# When hot and cold regions share one voltage

## Set up the balance

Consider a wide, thin model 4H-SiC Schottky die under a uniform voltage $V$. Current flows vertically. The sheet thermal conductance $K$, the cooling coefficient $H$ per area and the ambient $T_a$ are constant. A stationary planar wall obeys

$$K T''+VJ(V,T)-H(T-T_a)=0 .$$

**Predict:** what happens if you multiply by $T'$ and integrate across the wall?

Since $T'\to0$ on both sides, the conduction term integrates to zero:

$$\int_{T_1}^{T_2}[VJ-H(T-T_a)]\,dT=0 .$$

Here $T_1$ and $T_2$ are the stable uniform temperatures at that same $V$.

Let an ohmic, activated leakage resistance $r_0e^{E/kT}$ act in series with $R_s$ (both times area). They are equal at $T_m$, so

$$J=\frac{V/R_s}{1+\exp\left[\frac Ek\left(\frac1T-\frac1{T_m}\right)\right]} .$$

## Reduce the parameters

Define $\theta=kT_m^2/E$, $u=(T-T_m)/\theta$ and

$$a=\frac{T_m-T_a}{\theta},\quad \delta=\frac{kT_m}{E},\quad v=\frac{V^2}{R_sH\theta}.$$

With length in units of $\sqrt{K/H}$,

$$u''+v\,s\!\left(\frac{u}{1+\delta u}\right)-u-a=0,\qquad s(y)=\frac1{1+e^{-y}} .$$

Thus $K$ sets the wall's length scale and drops out of the coexistence voltage.

**Predict:** at $\delta\to0$ with $a$ fixed, which $v$ makes the source odd in $u$?

Choose $v=2a$. The source becomes $a\tanh(u/2)-u$, and its area between $-u_0$ and $u_0$ vanishes:

$$V_0^2=2R_sH(T_m-T_a),\qquad u_0=a\tanh(u_0/2).$$

## Small and large $a$

A nonzero $u_0$ requires $a>2$. Expanding the root condition gives:

- **Near the border**, $a=2(1+\varepsilon)$: $u_0=2\sqrt{3\varepsilon}\,(1+\varepsilon/10+\dots)$.
- **Large $a$**: $u_0=a(1-2e^{-a}+\dots)$, so $T_1\to T_a$ and $T_2\to2T_m-T_a$.

## Correct for finite $\delta$

Expand $s(u/(1+\delta u))=s-\delta u^2s'+\dots$. The source vanishes at the endpoints, so their shifts do not enter at first order. With $\int_{-u_0}^{u_0}s\,du=u_0$,

$$v=2a(1+\delta C+\dots),\qquad C=\frac1{u_0}\int_{-u_0}^{u_0}u^2s'(u)\,du .$$

For small $u_0$, $C\to u_0^2/6$; for large $u_0$, $C\to\pi^2/(3u_0)$. These forms cross at $u_0=(2\pi^2)^{1/3}$, or $a=$ 3.09. Large $\delta$ at fixed $a$ is closed off: $a\delta=1-T_a/T_m<1$.

## Change the resistance

**Predict:** does $V_0^2$ scale as $R_s$ at fixed $r_0$?

No: $T_m=E/[k\ln(R_s/r_0)]$ falls as $R_s$ rises. Hence

$$\frac{d\ln V_0^2}{d\ln R_s}=1-\frac1a .$$

At fixed $R_s$ and $T_m$, $V_0\propto\sqrt H$.

## Put in numbers

The compiled 4H-SiC gap is 3.26 eV (Deguchi 2016). Assume $E$ is 0.4 of it, $T_m=$ 600 K, $R_s=$ 10 Ω cm² and $H=$ 1 W/(cm² K). At $T_a=$ 300 K, $a=$ 12.6 and $\delta=$ 0.0397.

| Calculation | Coexistence voltage (V) |
|---|---:|
| $\delta\to0$ formula | 77.46 |
| First correction, $V_0(1+\delta C/2)$ | 77.86 |
| Full activated law | 77.87 |

The full model's cold and hot temperatures are 300.0 K and 906.2 K.

How do heating and cooling balance across the wall when the hot and cold regions coexist? The plot shows the heat generated and removed per area in the full activated law at $V=$ 77.87 V, with $T_a=$ 300 K, $T_m=$ 600 K, $E=$ 1.30 eV, $R_s=$ 10 Ω cm² and $H=$ 1 W/(cm² K). Between $T_1$ and the middle crossing removal exceeds generation, from there to $T_2$ generation exceeds removal, and the two enclosed areas are equal.

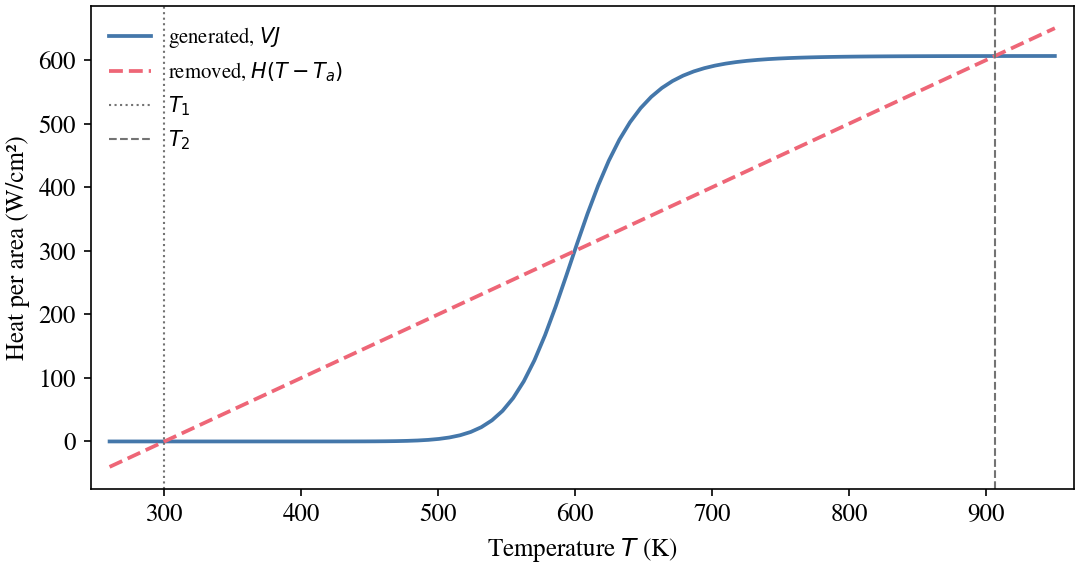

